\section{Two-frequency model of a resistive mixer with shorted image}

\subsection{Premises and conventions}

A resistive mixer is a conductance $g(t)>0$ that a local oscillator varies periodically at angular frequency $\omega_p$. Its Fourier coefficients are defined by
\begin{equation}
g(t)=\sum_{n=-\infty}^{\infty} g_n e^{jn\omega_p t},\qquad g_{-n}=g_n^{*},
\label{eq:fourier}
\end{equation}
so that the fundamental of the waveform has the peak amplitude $2|g_1|$. The time origin is chosen such that $g_1$ is real and positive; the case $g_1=0$, without conversion, is excluded. Because $g_0\pm g_1$ is the time average of $g(t)(1\pm\cos\omega_p t)$, both combinations are positive, and $0<g_1<g_0$.

The signal lies at $\omega_1=\omega_p+\omega_0$ and the intermediate frequency (IF) at $\omega_0$, with $0<2\omega_0<\omega_p$. The embedding circuit shorts the image $\omega_p-\omega_0$ and every other sideband. The small-signal voltage then has two components,
\begin{equation}
v(t)=\mathrm{Re}\left[v_1e^{j\omega_1t}+v_0e^{j\omega_0t}\right],
\label{eq:voltage}
\end{equation}
where $v_1$ and $v_0$ are peak amplitudes. Multiplying by $g(t)$ and collecting the currents at the same two frequencies gives
\begin{equation}
\begin{pmatrix} i_1\\ i_0\end{pmatrix}
=\begin{pmatrix} g_0&g_1\\ g_1&g_0\end{pmatrix}
\begin{pmatrix} v_1\\ v_0\end{pmatrix}.
\label{eq:matrix}
\end{equation}
The condition on $\omega_0$ keeps the complex-conjugate parts of the voltage from contributing to these two equations. The coefficients $g_2,g_3,\dots$ produce currents at shorted frequencies and drop out.

A source with current amplitude $i_S$ and internal conductance $G_S$ feeds the signal port, and a conductance $G_L$ loads the IF port. The conversion loss is the available signal power divided by the power delivered to the load:
\begin{equation}
L=\frac{|i_S|^2/(8G_S)}{G_L|v_0|^2/2}.
\label{eq:lossdef}
\end{equation}

\subsection{Closed solution with equal terminations}

The smallest model has the two voltages of Eq.~(\ref{eq:voltage}) and one common termination $G_S=G_L=G$. The matrix in Eq.~(\ref{eq:matrix}) is diagonal in the even and odd combinations
\begin{equation}
v_\pm=\frac{v_1\pm v_0}{\sqrt2},\qquad g_\pm=g_0\pm g_1 .
\end{equation}
The source current has the component $i_S/\sqrt2$ in each combination, hence $v_\pm=i_S/[\sqrt2\,(g_\pm+G)]$. The IF voltage is the difference of the two responses,
\begin{equation}
v_0=\frac{i_S}{2}\left(\frac{1}{g_++G}-\frac{1}{g_-+G}\right)
=-\frac{g_1i_S}{(g_++G)(g_-+G)} .
\label{eq:v0}
\end{equation}
Conversion therefore comes from the splitting of the two eigenvalues. Inserting Eq.~(\ref{eq:v0}) into Eq.~(\ref{eq:lossdef}) gives
\begin{equation}
\sqrt L=\frac{(g_++G)(g_-+G)}{2Gg_1}
=\frac{1}{g_1}\left[g_0+\frac12\left(G+\frac{g_+g_-}{G}\right)\right].
\label{eq:sqrtL}
\end{equation}
The sum of $G$ and $g_+g_-/G$ has a fixed product of its terms, so it is smallest when they are equal. With
\begin{equation}
r=\frac{g_1}{g_0},\qquad s=\sqrt{1-r^2},
\end{equation}
the optimum is the geometric mean of the eigenvalues,
\begin{equation}
G_{\mathrm{opt}}=\sqrt{g_+g_-}=g_0s,
\label{eq:gopt}
\end{equation}
and the minimum loss is
\begin{equation}
L_{\min}=\frac{(1+s)^2}{r^2}=\frac{(1+s)^2}{1-s^2}=\frac{1+s}{1-s}.
\label{eq:lmin}
\end{equation}

At this point the signal port is matched. Its input conductance is
\begin{equation}
G_{\mathrm{in}}=g_0-\frac{g_1^2}{g_0+G_{\mathrm{opt}}}
=\frac{G_{\mathrm{opt}}^2+g_0G_{\mathrm{opt}}}{g_0+G_{\mathrm{opt}}}=G_{\mathrm{opt}} .
\label{eq:gin}
\end{equation}
All the available power enters the junction; the fraction $1/L_{\min}$ leaves at the IF port, and the fraction $1-1/L_{\min}$ is the net power that the junction takes up at the two frequencies.

\subsection{The general statement}

The general statement admits any positive pump waveform and any passive terminations $Y_S=G_S+jB_S$ and $Y_L=G_L+jB_L$ with positive real parts, the other sidebands remaining shorted. It says that no such choice gives a loss below Eq.~(\ref{eq:lmin}). Solving Eq.~(\ref{eq:matrix}) with these terminations yields
\begin{equation}
L=\frac{|D|^2}{4G_SG_Lg_1^2},\qquad
D=(g_0+Y_S)(g_0+Y_L)-g_1^2 .
\label{eq:general}
\end{equation}
Let $A=g_0+G_S$, $C=g_0+G_L$ and $K=AC-g_1^2>0$. Expansion gives
\begin{equation}
|D|^2=K^2+B_S^2B_L^2+A^2B_L^2+C^2B_S^2+2g_1^2B_SB_L .
\label{eq:Dsq}
\end{equation}
Since $A^2B_L^2+C^2B_S^2\ge2AC|B_SB_L|$ and $AC>g_1^2$, the terms after $K^2$ have a nonnegative sum, which vanishes only for $B_S=B_L=0$. For the remaining real terminations,
\begin{equation}
K=2g_0(1+s)\sqrt{G_SG_L}
+\left(\sqrt{G_SG_L}-g_0s\right)^2
+g_0\left(\sqrt{G_S}-\sqrt{G_L}\right)^2 .
\label{eq:squares}
\end{equation}
Dropping the two squares gives $L\ge g_0^2(1+s)^2/g_1^2=L_{\min}$. Both squares vanish for $G_S=G_L=g_0s$ and for no other pair. The minimum found with one common termination is thus the minimum over all passive terminations.

\subsection{A weakly pumped Schottky junction}

The pump waveform is now taken from a model junction for an InGaAs Schottky mixer diode. The signal is at 300 GHz and the IF at 5 GHz, which puts the local oscillator at 295 GHz and the shorted image at 290 GHz. The junction follows an exponential current law without delay; its capacitance and series resistance are set to zero. The pump voltage is sinusoidal, with peak amplitude $V_p$, and the small-signal response is linear. With $V_T=\eta k_BT/q$, where $q$ is the elementary charge, and $x=V_p/V_T$,
\begin{equation}
i(t)=I_be^{x\cos\omega_pt}-I_{\mathrm{sat}},\qquad
g(t)=\frac{I_b}{V_T}e^{x\cos\omega_pt}.
\label{eq:diode}
\end{equation}
Here $I_b$ contains the factor set by the dc bias voltage, and $I_{\mathrm{sat}}$ is the saturation current. The Fourier coefficients are modified Bessel functions $\mathrm I_n$:
\begin{equation}
g_0=\frac{I_b}{V_T}\mathrm I_0(x),\qquad
g_1=\frac{I_b}{V_T}\mathrm I_1(x),\qquad
r=\frac{\mathrm I_1(x)}{\mathrm I_0(x)} .
\label{eq:bessel}
\end{equation}
The pump power absorbed by the junction is the average of $V_p\cos(\omega_pt)\,i(t)$,
\begin{equation}
P_p=I_bV_T\,x\,\mathrm I_1(x).
\label{eq:pump}
\end{equation}

For weak pumping, $\mathrm I_0=1+x^2/4+O(x^4)$ and $\mathrm I_1=x/2+x^3/16+O(x^5)$. Hence $r=x/2-x^3/16+O(x^5)$, while Eq.~(\ref{eq:lmin}) expands as $L_{\min}=4/r^2-2+O(r^2)$. Together they give
\begin{equation}
L_{\min}=\frac{16}{x^2}+2+O(x^2)
=\frac{8I_bV_T}{P_p}+4+O(P_p).
\label{eq:weak}
\end{equation}
The second form follows from $P_p/(I_bV_T)=x^2/2+x^4/16+O(x^6)$. To leading order, halving the pump power doubles the minimum loss. The optimum termination tends to a finite value,
\begin{equation}
G_{\mathrm{opt}}=\frac{I_b}{V_T}\left[1+\frac{x^2}{8}+O(x^4)\right],
\label{eq:weakG}
\end{equation}
because $\mathrm I_0^2-\mathrm I_1^2=1+x^2/4+O(x^4)$.

\subsection{Numbers and comparison}

The temperature is 300 K. The ideality factor $\eta=1.2$ and the current $I_b=0.1$ mA are assumed, so the numbers belong to the model junction. They give $V_T=31.0$ mV and $I_b/V_T=3.22$ mS. Table~\ref{tab:drive} lists the optimum for three pump amplitudes; $L_w=8I_bV_T/P_p+4$ is the weak-pump form of Eq.~(\ref{eq:weak}) without its remainder.

\begin{table}[h]
\caption{Minimum conversion loss of the model junction.}
\label{tab:drive}
\begin{tabular}{cccccccc}
$V_p$ (mV) & $x$ & $r$ & $G_{\mathrm{opt}}$ (mS) & $P_p$ ($\mu$W) & $L_{\min}$ & $L_{\min}$ (dB) & $L_w$\\
\hline
10 & 0.322 & 0.159 & 3.27 & 0.163 & 156 & 21.9 & 156\\
20 & 0.645 & 0.307 & 3.40 & 0.679 & 40.5 & 16.1 & 40.6\\
30 & 0.967 & 0.435 & 3.62 & 1.63 & 19.1 & 12.8 & 19.3
\end{tabular}
\end{table}

At $V_p=30$ mV the eigenvalues are $g_+=5.77$ mS and $g_-=2.27$ mS. Their geometric mean is 3.62 mS, the tabulated $G_{\mathrm{opt}}$. Of the available signal power, 5.23 \% reaches the IF load.

The minimum conversion loss in decibels is plotted against the pump amplitude $V_p$, from the full result $L_{\min}$ and from the weak-pump form $L_w$, with the temperature fixed at 300 K, $\eta=1.2$ and $I_b=0.1$ mA. The loss falls steadily as the pump amplitude grows. The two curves coincide for weak pumping, and at larger amplitudes $L_w$ lies visibly above the full result.

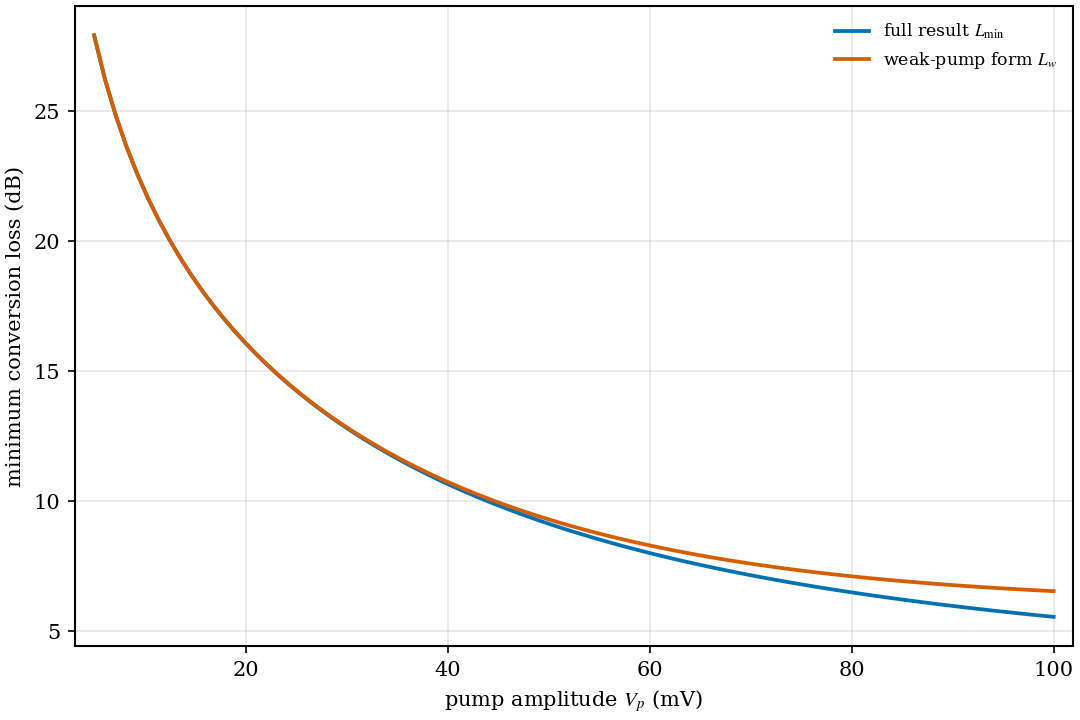

The general statement can be compared with this junction by moving the terminations away from the optimum. For $G_S=\alpha G_{\mathrm{opt}}$, $G_L=\beta G_{\mathrm{opt}}$ and no susceptances, Eq.~(\ref{eq:general}) gives
\begin{equation}
\frac{L}{L_{\min}}=\left[\frac{s(1+\alpha\beta)+\alpha+\beta}{2(1+s)\sqrt{\alpha\beta}}\right]^2 .
\label{eq:detune}
\end{equation}
If instead both conductances stay at $G_{\mathrm{opt}}$ and the source has the susceptance $B_S=G_{\mathrm{opt}}$, Eq.~(\ref{eq:Dsq}) gives $L/L_{\min}=5/4$. Table~\ref{tab:detune} contains the losses obtained by inverting the terminated conductance matrix at $V_p=30$ mV.

\begin{table}[h]
\caption{Loss for four pairs of terminations, in units of $G_{\mathrm{opt}}$.}
\label{tab:detune}
\begin{tabular}{cccc}
$Y_S/G_{\mathrm{opt}}$ & $Y_L/G_{\mathrm{opt}}$ & $L$ & $L$ (dB)\\
\hline
$1$ & $1$ & 19.1 & 12.8\\
$2$ & $1/2$ & 24.5 & 13.9\\
$2$ & $2$ & 23.9 & 13.8\\
$1+j$ & $1$ & 23.9 & 13.8
\end{tabular}
\end{table}

The first row equals $(1+s)/(1-s)$. The second keeps the product $G_SG_L$ at its optimum and makes the last square in Eq.~(\ref{eq:squares}) positive. The third keeps the conductances equal and makes the other square positive. The fourth adds the reactive terms of Eq.~(\ref{eq:Dsq}). Each departure raises the loss, and the two-frequency model attains the general lower bound with both terminations equal to $g_0s$.